# Density of states of the lowest Landau level in white noise

## Statement and conventions

Electrons of one spin branch move in a plane in a perpendicular field $B$, with magnetic length $l=\sqrt{\hbar/eB}$. The random potential $V$ is Gaussian with mean zero and

$$\overline{V(\mathbf r)V(\mathbf r')}=w\,\delta(\mathbf r-\mathbf r').$$

The Hamiltonian is $PVP$, where $P$ projects on the lowest Landau level; $E$ is measured from the level centre. With

$$\Gamma^2=\frac{w}{2\pi l^2},\qquad u=\frac E\Gamma,\qquad \operatorname{erfi}u=\frac{2}{\sqrt\pi}\int_0^u e^{s^2}ds,$$

Wegner's density of states per area and energy is

$$\boxed{\rho(E)=\frac{1}{2\pi l^2}\,\frac{2}{\pi^{3/2}\Gamma}\,\frac{e^{u^2}}{1+(\operatorname{erfi}u)^2}}$$

Let $g(E)=2\pi l^2\,\overline{\langle\mathbf r|(E-PVP)^{-1}|\mathbf r\rangle}$, so that $\rho=-\operatorname{Im}g(E+i0)/(2\pi^2l^2)$. Both routes lead to

$$g=-\partial_E\ln F,\qquad F(E)=\int_0^\infty dt\,e^{iEt-\Gamma^2t^2/4}. \tag{1}$$

For real $E$, completing the square gives $F=(\sqrt\pi/\Gamma)\,e^{-u^2}(1+i\operatorname{erfi}u)$, hence

$$g=\frac{2u}{\Gamma}-\frac{2i}{\sqrt\pi\,\Gamma}\,\frac{e^{u^2}}{1+i\operatorname{erfi}u}.$$

Its imaginary part gives the boxed formula. It remains to prove (1), twice.

## Route 1: moments and Euler circuits

**Value of one pairing.** In the symmetric gauge, with $z$ the complex coordinate in which the level is holomorphic,

$$P(\mathbf r,\mathbf r')=\frac{1}{2\pi l^2}\exp\left(-\frac{|z|^2+|z'|^2-2z\bar z'}{4l^2}\right).$$

Odd moments vanish. The moment $m_{2n}=2\pi l^2\,\overline{\langle\mathbf r|(PVP)^{2n}|\mathbf r\rangle}$ is a sum over pairings of the $2n$ factors $V$. By magnetic translation invariance it may be computed as a trace per area, a closed loop of $2n$ projectors. A pairing merges the $2n$ points into $n$ vertices, each with two incoming and two outgoing edges. The exponent becomes $-z^\dagger Lz/2l^2$, where $L=2-A$ and $A$ counts the directed edges. With one vertex fixed at the origin, the Gaussian integral over the others is $(2\pi l^2)^{n-1}/\det L'$, where $L'$ is $L$ without the row and column of that vertex. The integral converges because the real part of $z^\dagger Lz$ is $\frac12\sum_{\rm edges}|z_i-z_j|^2$. By the matrix-tree theorem $\det L'=\tau$, the number of spanning trees directed to the fixed vertex. Collecting factors,

$$m_{2n}=\Gamma^{2n}\sum_{\rm pairings}\frac1\tau .$$

**Sum over pairings.** Label the $n$ vertices and, at each, the two incoming and the two outgoing half-edges. There are $(2n)!$ ways to join outgoing to incoming ones; let $C_n$ of them be connected. By the BEST theorem a connected graph with two outgoing edges per vertex has $\tau$ Euler circuits. Weighted by $1/\tau$, the circuits of each graph add up to 1, and with a choice of starting edge to $2n$. Each pairing arises from $n!\,4^n$ labelled circuits with a starting edge. Therefore

$$\sum_{\rm pairings}\frac1\tau=\frac{2n\,C_n}{4^n\,n!}.$$

For $n=2$, $C_2=4!-2\cdot2=20$ and the sum is $5/2$: two uncrossed pairings of weight 1 and a crossed one of weight $1/2$. For $n=3$ the weights are 1 (five pairings), $1/2$ (six), $1/3$ (three) and $1/4$ (one), with sum $37/4$.

**Generating function.** Taking the logarithm selects connected graphs. As formal series, with $y=\Gamma^2/4E^2$,

$$\ln\Phi=\sum_{n\ge1}\frac{C_n}{n!}y^n,\qquad \Phi=\sum_{n\ge0}\frac{(2n)!}{n!}y^n .$$

Since $-E\partial_Ey^n=2n\,y^n$,

$$\sum_{n\ge0}\frac{m_{2n}}{E^{2n+1}}=\frac1E-\partial_E\ln\Phi=-\partial_E\ln\frac{\Phi}{E}.$$

Expanding $e^{-\Gamma^2t^2/4}$ in (1) and integrating term by term gives the asymptotic series $F\sim i\Phi/E$. So $-\partial_E\ln F$ has the expansion required of $g$.

**From series to function.** For $\operatorname{Im}u>0$,

$$F=\frac{i}{\sqrt\pi\,\Gamma}\int_{-\infty}^{\infty}\frac{e^{-s^2}}{u-s}\,ds,$$

whose real part is positive. Thus $F$ has no zero there, nor on the real axis, where $\operatorname{Re}F=\sqrt\pi e^{-u^2}/\Gamma$. Hence $-\partial_E\ln F$ is analytic in the upper half-plane, continuous up to the real axis, and falls off as $1/E$. Cauchy's theorem makes it the Stieltjes transform of the positive density given by its boundary value, which therefore has the moments $m_{2n}$. Because $\tau\ge1$, $m_{2n}\le(2n-1)!!\,\Gamma^{2n}\le(2n)^n\Gamma^{2n}$, so $\sum_n m_{2n}^{-1/2n}$ diverges. By Carleman's theorem no other density has these moments, which proves (1).

## Route 2: supersymmetry and localisation

**Field integral.** Let $\operatorname{Im}E>0$. Expand a complex field $\phi=\sum_m a_mu_m$ and an anticommuting field $\psi=\sum_m\beta_mu_m$ in the orthonormal functions $u_m\propto z^me^{-|z|^2/4l^2}$. Their determinants cancel, so $\langle\mathbf r|(E-PVP)^{-1}|\mathbf r\rangle$ is $-i$ times the integral of $\phi\bar\phi(\mathbf r)$ with weight $\exp\left(i\int d^2r\,(E-V)(\bar\phi\phi+\bar\psi\psi)\right)$. Averaging over $V$ turns the exponent into

$$S=\int d^2r\left[iE(\bar\phi\phi+\bar\psi\psi)-\frac w2(\bar\phi\phi+\bar\psi\psi)^2\right].$$

**Superspace form.** Write $\phi=e^{-|z|^2/4l^2}f(z)$ and $\psi=e^{-|z|^2/4l^2}\eta(z)$. Introduce anticommuting coordinates with $\int d^2\theta\,\bar\theta\theta=1$, and

$$\Phi_s=f+\frac{\theta\eta}{\sqrt2\,l},\quad \bar\Phi_s=\bar f+\frac{\bar\eta\bar\theta}{\sqrt2\,l},\quad R=|z|^2+\theta\bar\theta,\quad D=e^{-R/2l^2}\bar\Phi_s\Phi_s .$$

Expansion in $\theta$ gives $\int d^2\theta\,D^n=(n/2l^2)(\bar\phi\phi+\bar\psi\psi)^n$, hence

$$S=2il^2E\int d^2r\,d^2\theta\,D-\frac{wl^2}{2}\int d^2r\,d^2\theta\,D^2 .$$

**Symmetry.** The map $\delta z=\kappa\theta$, $\delta\bar\theta=\kappa\bar z$, with $\kappa$ anticommuting and $\bar z,\theta$ unchanged, leaves $R$ invariant. It acts linearly on the holomorphic superfields with zero supertrace, so $S$ and the measure are invariant, as is $\phi\bar\phi(0)$. An expectation value $A(|z|^2)+\theta\bar\theta B(|z|^2)$ that respects this map must have $B=A'$, so it is a function of $R$. If such a function $A(R)$ vanishes at infinity,

$$\int d^2r\,d^2\theta\,A(R)=-\int d^2r\,A'(|z|^2)=\pi A(0). \tag{2}$$

**Shrinking the interaction.** Replace $D^2$ in $S$ by $e^{-R/\lambda^2}D^2$. Let $Z_\lambda$ be the integral of the new weight and $N_\lambda$ the same integral with $\phi\bar\phi(0)$ inserted. Their derivatives with respect to $\lambda$ have the form (2), with an integrand containing $\partial_\lambda e^{-R/\lambda^2}$. This factor vanishes at $R=0$, so $N_\lambda$ and $Z_\lambda$ do not depend on $\lambda$.

For $\lambda\to\infty$ the envelope differs from 1 only at distances of order $\lambda$ or more. If correlations between the origin and that region vanish, its contribution is a common factor of $N_\lambda$ and $Z_\lambda$, and $g=-2\pi il^2N_\lambda/Z_\lambda$.

For $\lambda\to0$ use

$$\int d^2\theta\,e^{-R/\lambda^2}D^2=e^{-|z|^2/\lambda^2}\left[\frac{(\bar\phi\phi+\bar\psi\psi)^2}{l^2}+\frac{(\bar\phi\phi)^2}{\lambda^2}\right].$$

Its area integral tends to $\pi|\phi(0)|^4$. At the origin only $u_0$ is nonzero, so $|\phi(0)|^2=|a_0|^2/2\pi l^2$. The interaction reduces to $-(\pi wl^2/2)|\phi(0)|^4=-\Gamma^2|a_0|^4/4$. All other modes are Gaussian and cancel in the ratio. With $t=|a_0|^2$,

$$g=-i\,\frac{\int_0^\infty dt\,t\,e^{iEt-\Gamma^2t^2/4}}{\int_0^\infty dt\,e^{iEt-\Gamma^2t^2/4}}=-\partial_E\ln F,$$

which is (1) again.

## Tail and comparison with the SCBA

Integrating $\rho$ gives the fraction of states below $E$, $\frac12+\frac1\pi\arctan(\operatorname{erfi}u)$. For large $|u|$, $\operatorname{erfi}u\simeq e^{u^2}/(\sqrt\pi\,u)$, so

$$\rho\simeq\frac{1}{2\pi l^2}\,\frac{2}{\sqrt\pi\,\Gamma}\,u^2e^{-u^2}.$$

The self-consistent Born approximation (SCBA) keeps the uncrossed pairings, each with $\tau=1$. Splitting off the pair that contains the first $V$ gives $Eg=1+\Gamma^2g^2$, whose density is the semicircle

$$\rho_{\rm SCBA}=\frac{1}{2\pi l^2}\,\frac{\sqrt{4\Gamma^2-E^2}}{2\pi\Gamma^2},\qquad |E|<2\Gamma .$$

Both densities have variance $\Gamma^2$, but the fourth moments are $5\Gamma^4/2$ and $2\Gamma^4$. Wegner's density places 3.4 percent of the states beyond $|E|=2\Gamma$, where the semicircle has none.

Wegner's density passes smoothly through the SCBA band edge at $E=2\Gamma$. It is plotted for positive energies together with its large-$|u|$ form, in the scaled units $E/\Gamma$ and $2\pi l^2\Gamma\rho$, in which the curves are the same for every $w$ and $B$. At the band edge the tail form is still too large by a factor of 1.5, and farther out the two curves draw together.

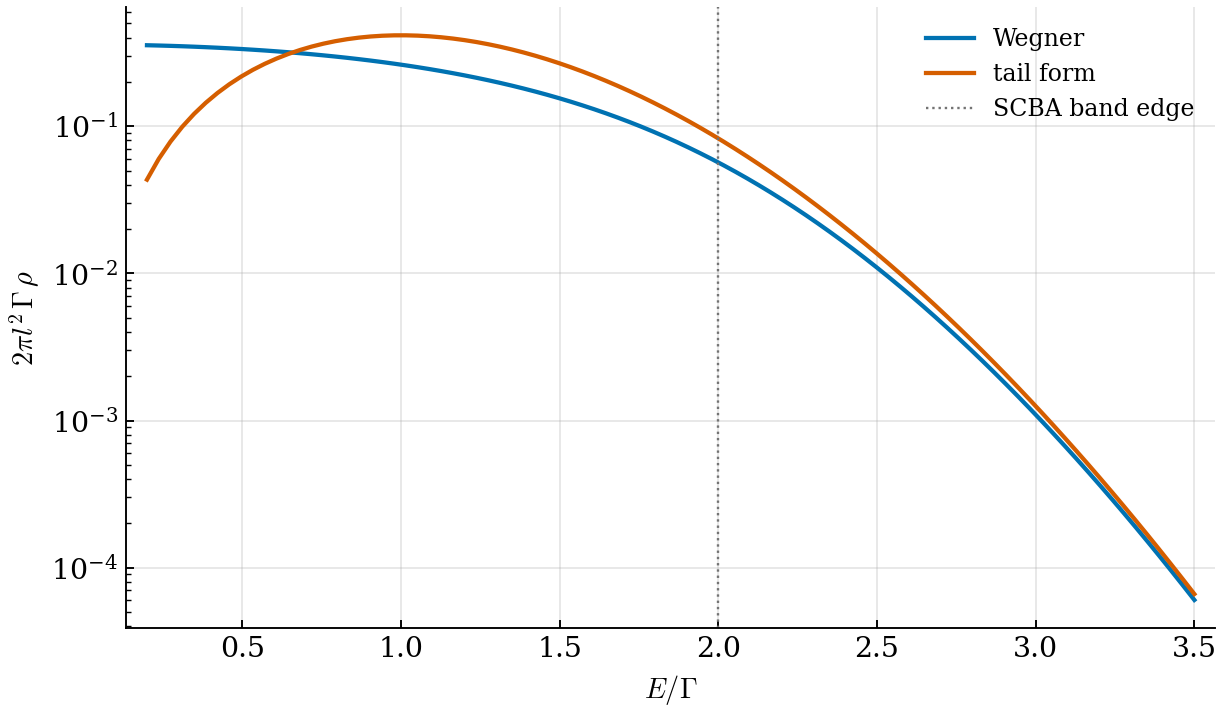

## Model of an AlGaAs alloy channel

Let Al occupy cation sites independently with probability $x$, and let each site of volume $\Omega$ have a contact potential that differs by $U$ between Al and Ga. For a subband function $\chi(s)$ of the coordinate $s$ normal to the plane, with $\int|\chi|^4ds=1/b$, the in-plane covariance has

$$w=\frac{x(1-x)U^2\Omega}{b}.$$

The model replaces the site noise by Gaussian noise of this covariance. The assumed parameters are $x=$ 0.2, $U=$ 1.0 eV, $\Omega=$ 0.045 nm³ and $b=$ 10 nm. At $B=$ 10 T they give:

| Quantity | Value |
|---|---|
| $l$ | 8.11 nm |
| $w$ | 720 meV² nm² |
| $\Gamma$ | 1.32 meV |
| SCBA half-width $2\Gamma$ | 2.64 meV |
| $\rho(0)$, Wegner | 6.58 × 10¹⁰ meV⁻¹ cm⁻² |
| $\rho(0)$, SCBA | 5.83 × 10¹⁰ meV⁻¹ cm⁻² |

## What each route assumes

- **Both:** projection on the lowest level, Gaussian noise without spatial correlation, and an infinite plane with statistical translation invariance.
- **Route 1:** the average density of states is fixed by its moments. The bound on $m_{2n}$ proves this, so the divergent series needs no separate summation rule.
- **Route 2:** the field integrals converge for $\operatorname{Im}E>0$, expectation values allow the boundary term in (2) to vanish, and correlations between the origin and the distant edge of the envelope vanish. These are premises here. The route uses no expansion in $w$.